# Group velocity of a Bloch electron from the Hellmann–Feynman theorem

## Statement

Let $E_n(\mathbf k)$ be a band energy that is nondegenerate at $\mathbf k$, with Bloch state $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$ and $\mathbf k$-dependent Hamiltonian $H(\mathbf k)$. Under the premises below,

$$
\nabla_{\mathbf k}E_n=\langle u_{n\mathbf k}|\nabla_{\mathbf k}H(\mathbf k)|u_{n\mathbf k}\rangle=\frac{\hbar}{m}\langle\psi_{n\mathbf k}|\mathbf p|\psi_{n\mathbf k}\rangle .
$$

The mean velocity of the Bloch state is therefore

$$
\mathbf v_n(\mathbf k)=\frac1\hbar\nabla_{\mathbf k}E_n(\mathbf k).
$$

Three consequences are proved as well:

1. A wave packet built from one band and concentrated near $\mathbf k_0$ moves with $\mathbf v_n(\mathbf k_0)$.
2. Time reversal reverses the velocity: $\mathbf v_n(-\mathbf k)=-\mathbf v_n(\mathbf k)$.
3. If the band is nondegenerate throughout the Brillouin zone, the integral of $\mathbf v_n$ over the zone is zero.

## Premises and conventions

- The one-electron Hamiltonian is $H=\mathbf p^2/2m+V(\mathbf r)$, with $\mathbf p=-i\hbar\nabla$ and $m$ the free-electron mass. The potential $V$ is a real, bounded function of position with the period of the lattice. Spin–orbit coupling and magnetic fields are absent.
- Brackets denote integrals over one primitive cell of volume $\Omega$, and $\langle u_{n\mathbf k}|u_{n\mathbf k}\rangle=1$. The function $u_{n\mathbf k}$ has the period of the lattice.
- Bands are numbered from below at each $\mathbf k$.
- $\mathbf G$ denotes a reciprocal lattice vector, and $\mathbf a_j$, $\mathbf b_j$ are primitive vectors with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$.

## Proof of the velocity formula

**Step 1: the Hamiltonian for the periodic part.** For any differentiable $f$, the product rule gives

$$
\mathbf p\,e^{i\mathbf k\cdot\mathbf r}f=e^{i\mathbf k\cdot\mathbf r}(\mathbf p+\hbar\mathbf k)f .
$$

Applying this twice, and using that $V$ commutes with the exponential, turns $H\psi_{n\mathbf k}=E_n\psi_{n\mathbf k}$ into

$$
H(\mathbf k)u_{n\mathbf k}=E_n(\mathbf k)u_{n\mathbf k},\qquad
H(\mathbf k)=\frac{(\mathbf p+\hbar\mathbf k)^2}{2m}+V .
$$

On lattice-periodic functions $H(\mathbf k)$ is Hermitian, because the boundary terms from opposite faces of the cell cancel in the integrations by parts.

**Step 2: its gradient.** Since $\mathbf k$ is a vector of numbers, it commutes with $\mathbf p$, and

$$
H(\mathbf k)=\frac{\mathbf p^2}{2m}+\frac{\hbar}{m}\mathbf k\cdot\mathbf p+\frac{\hbar^2k^2}{2m}+V,
\qquad
\nabla_{\mathbf k}H(\mathbf k)=\frac{\hbar}{m}(\mathbf p+\hbar\mathbf k).
$$

**Step 3: the Hellmann–Feynman theorem.** The spectrum of $H(\mathbf k)$ on the cell is discrete, and $H(\mathbf k)$ is a polynomial in $\mathbf k$. By analytic perturbation theory, a nondegenerate eigenvalue is then differentiable, and the phase of its normalised eigenfunction can be chosen so that the eigenfunction is differentiable too. With $\partial_i=\partial/\partial k_i$, differentiating $E_n=\langle u|H(\mathbf k)|u\rangle$ gives

$$
\begin{aligned}
\partial_iE_n&=\langle\partial_iu|H|u\rangle+\langle u|\partial_iH|u\rangle+\langle u|H|\partial_iu\rangle\\
&=E_n\big(\langle\partial_iu|u\rangle+\langle u|\partial_iu\rangle\big)+\langle u|\partial_iH|u\rangle\\
&=E_n\,\partial_i\langle u|u\rangle+\langle u|\partial_iH|u\rangle
=\langle u|\partial_iH|u\rangle .
\end{aligned}
$$

The second line uses the eigenvalue equation and Hermiticity; the last equality uses $\langle u|u\rangle=1$.

**Step 4: from the periodic part to the Bloch state.** Step 1 gives $\mathbf p\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}(\mathbf p+\hbar\mathbf k)u_{n\mathbf k}$. The exponentials cancel in the matrix element, so

$$
\langle\psi_{n\mathbf k}|\mathbf p|\psi_{n\mathbf k}\rangle=\langle u_{n\mathbf k}|\mathbf p+\hbar\mathbf k|u_{n\mathbf k}\rangle .
$$

Together with Steps 2 and 3 this proves the first displayed formula of the statement.

**Step 5: the velocity operator.** The Heisenberg equation defines the velocity as $(i/\hbar)[H,\mathbf r]$. The potential commutes with $\mathbf r$, and $[\mathbf p^2,x_i]=-2i\hbar p_i$. Hence

$$
\frac{i}{\hbar}[H,x_i]=\frac{i}{\hbar}\,\frac{-2i\hbar p_i}{2m}=\frac{p_i}{m}.
$$

The mean velocity is $\langle\psi_{n\mathbf k}|\mathbf p|\psi_{n\mathbf k}\rangle/m$, which equals $\nabla_{\mathbf k}E_n/\hbar$ by Step 4.

## Proof of the consequences

**Wave packets.** Take a normalised packet

$$
\Psi(\mathbf r,t)=\int_{\rm BZ}d^3k\,A(\mathbf k)\,e^{-iE_n(\mathbf k)t/\hbar}\psi_{n\mathbf k}(\mathbf r),
$$

with $A$ smooth and confined to a region where the band is nondegenerate and $\psi_{n\mathbf k}$ is smooth in $\mathbf k$. The function $\mathbf p\psi_{n\mathbf k'}$ is again a Bloch function with wave vector $\mathbf k'$. Its overlap with $\psi_{n\mathbf k}$ over all space is the cell integral times $\sum_{\mathbf R}e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R}$, where $\mathbf R$ runs over the lattice vectors. Within one zone this sum equals $(2\pi)^3\delta(\mathbf k-\mathbf k')/\Omega$. The time-dependent phases then cancel, and

$$
\frac{d\langle\mathbf r\rangle}{dt}=\frac{\langle\mathbf p\rangle}{m}=\int_{\rm BZ}d^3k\,f(\mathbf k)\,\mathbf v_n(\mathbf k),
\qquad f=\frac{(2\pi)^3}{\Omega}|A|^2 .
$$

The same calculation without $\mathbf p$ shows that normalisation of $\Psi$ means $\int f\,d^3k=1$. As $f$ contracts to $\mathbf k_0$, continuity of $\mathbf v_n$ makes the packet velocity tend to $\mathbf v_n(\mathbf k_0)$, which is the group velocity.

**Time reversal.** For spinless wave functions time reversal is complex conjugation. It changes the sign of $\mathbf p$ and leaves the real potential unchanged, so conjugating the eigenvalue equation gives

$$
H(-\mathbf k)u_{n\mathbf k}^*=E_n(\mathbf k)u_{n\mathbf k}^* .
$$

The spectra at $\mathbf k$ and $-\mathbf k$ therefore coincide, and numbering from below gives $E_n(-\mathbf k)=E_n(\mathbf k)$. Differentiating both sides with respect to $\mathbf k$ yields $-(\nabla E_n)(-\mathbf k)=(\nabla E_n)(\mathbf k)$, that is, $\mathbf v_n(-\mathbf k)=-\mathbf v_n(\mathbf k)$.

**Full band.** The operators at $\mathbf k$ and $\mathbf k+\mathbf G$ are related by

$$
H(\mathbf k+\mathbf G)=e^{-i\mathbf G\cdot\mathbf r}H(\mathbf k)e^{i\mathbf G\cdot\mathbf r}.
$$

The factor $e^{i\mathbf G\cdot\mathbf r}$ is unitary and maps lattice-periodic functions to lattice-periodic functions. The spectra therefore agree, and $E_n(\mathbf k+\mathbf G)=E_n(\mathbf k)$.

Write $\mathbf k=\sum_jt_j\mathbf b_j$, so that $t_j=\mathbf k\cdot\mathbf a_j/2\pi$. The chain rule gives

$$
\nabla_{\mathbf k}E_n=\sum_j\frac{\mathbf a_j}{2\pi}\frac{\partial E_n}{\partial t_j}.
$$

The Brillouin zone and the parallelepiped $0\le t_j\le1$ are both primitive cells of the reciprocal lattice, so a periodic function has the same integral over each. With the zone volume $(2\pi)^3/\Omega$ as Jacobian,

$$
\int_{\rm BZ}\mathbf v_n\,d^3k=\frac{(2\pi)^3}{\hbar\Omega}\sum_j\frac{\mathbf a_j}{2\pi}\int_0^1\!\!\int_0^1\!\!\int_0^1\frac{\partial E_n}{\partial t_j}\,dt_1dt_2dt_3=0 .
$$

Each term vanishes because integration over $t_j$ leaves the difference of $E_n$ at two points separated by $\mathbf b_j$. This argument does not use time reversal. With electron charge $-e$ and two spin states per orbital, the current density of the filled band is $-2e\int_{\rm BZ}\mathbf v_n\,d^3k/(2\pi)^3=0$.

## Illustration: Fermi velocity along [110] in a model fcc metal

The model metal has the fcc lattice type of Cu. Its parameters are assumed, so the resulting velocity is that of the model:

| Assumed parameter | Value |
|---|---|
| cubic lattice parameter $a$ | 0.36 nm |
| Fermi wave vector along [110], $k_F$ | 13.5 nm$^{-1}$ |
| Fourier coefficient of $V$ for the {111} vectors, $U_1$ | 2 eV |
| Fourier coefficient of $V$ for the {200} vectors, $U_2$ | 1 eV |

The convention is $V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ with $V_{\mathbf 0}=0$. The state is expanded in three plane waves with wave vectors $\mathbf k$, $\mathbf k-\mathbf G_+$ and $\mathbf k-\mathbf G_-$, where $\mathbf G_\pm=b(1,1,\pm1)$ and $b=2\pi/a$.

In this basis the gradient of the Hamiltonian matrix is $\hbar/m$ times the diagonal momentum matrix. The calculation of Step 3 applies to a Hermitian matrix without change, so the velocity formula holds within the model.

**Reduction to two states.** Let $\mathbf k$ have length $k$ along [110]. The component of $\mathbf G_\pm$ along [110] is $g=\sqrt2\,b$, and the remaining component is $\pm b$ along [001]. The kinetic energies are

$$
T_0=\frac{\hbar^2k^2}{2m},\qquad T_1=\frac{\hbar^2[(k-g)^2+b^2]}{2m},
$$

the second being shared by both shifted waves. These two waves are coupled by $U_2$, since $\mathbf G_+-\mathbf G_-=b(0,0,2)$, and each is coupled to the first wave by $U_1$. Their normalised difference has energy $T_1-U_2$ and does not couple to the first wave. Their normalised sum has energy $T_1+U_2$ and couples to it with $\sqrt2\,U_1$. With

$$
\Delta=\frac{T_1+U_2-T_0}{2},\qquad S=\sqrt{\Delta^2+2U_1^2},
$$

the lower level of the coupled pair is

$$
E=\frac{T_0+T_1+U_2}{2}-S .
$$

**Velocity from the momentum.** Let $x$ and $y$ be the amplitudes of the first wave and of the normalised sum. The first row of the eigenvalue equation reads $(S-\Delta)x+\sqrt2\,U_1y=0$. Since $2U_1^2=(S-\Delta)(S+\Delta)$, the weight of the shifted waves is

$$
w=\frac{y^2}{x^2+y^2}=\frac{(S-\Delta)^2}{(S-\Delta)^2+2U_1^2}=\frac12\left(1-\frac{\Delta}{S}\right).
$$

The two shifted waves have equal weights, so their [001] momenta cancel. The mean velocity points along [110], with component

$$
v=\frac{\hbar}{m}\big[(1-w)k+w(k-g)\big]=\frac{\hbar}{m}(k-wg).
$$

**Velocity from the slope.** Here $d(T_0+T_1)/dk=\hbar^2(2k-g)/m$ and $d\Delta/dk=-\hbar^2g/2m$. Hence

$$
\frac1\hbar\frac{dE}{dk}=\frac{\hbar}{m}\left(k-\frac g2+\frac{g\Delta}{2S}\right)=\frac{\hbar}{m}(k-wg),
$$

in agreement with the momentum average.

**Numbers.** At $k=k_F$ the kinetic energies are $T_0=$ 6.94 eV and $T_1=$ 16.4 eV. The lower level lies at $E=$ 6.23 eV, below the uncoupled level at 15.4 eV, so the lowest band is nondegenerate there. The shifted waves carry the weight $w=$ 0.0605. The Fermi velocity of the model along [110] is

$v_F=$ 1.39 × 10⁶ m/s.

A free electron with the same wave vector has $\hbar k_F/m=$ 1.56 × 10⁶ m/s. The lattice potential thus reduces the velocity to 0.889 of the free-electron value, because it admixes waves whose momentum along [110] is lower by $\hbar g$.

The velocity $v$ of the lowest band along [110] is plotted against $k$ together with the free-electron value $\hbar k/m$, for fixed $a=$ 0.36 nm, $U_1=$ 2 eV and $U_2=$ 1 eV. The model velocity stays below the free-electron line and is still rising at $k_F=$ 13.5 nm$^{-1}$. At larger $k$ it passes through a maximum and falls, while the free-electron velocity keeps growing.

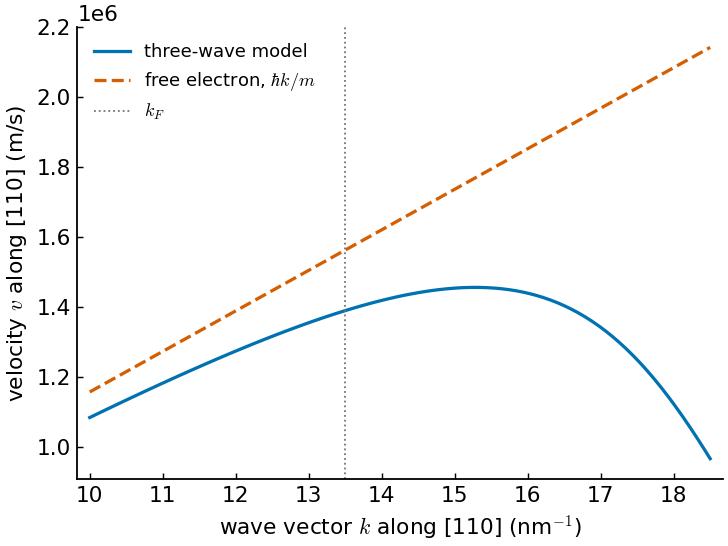

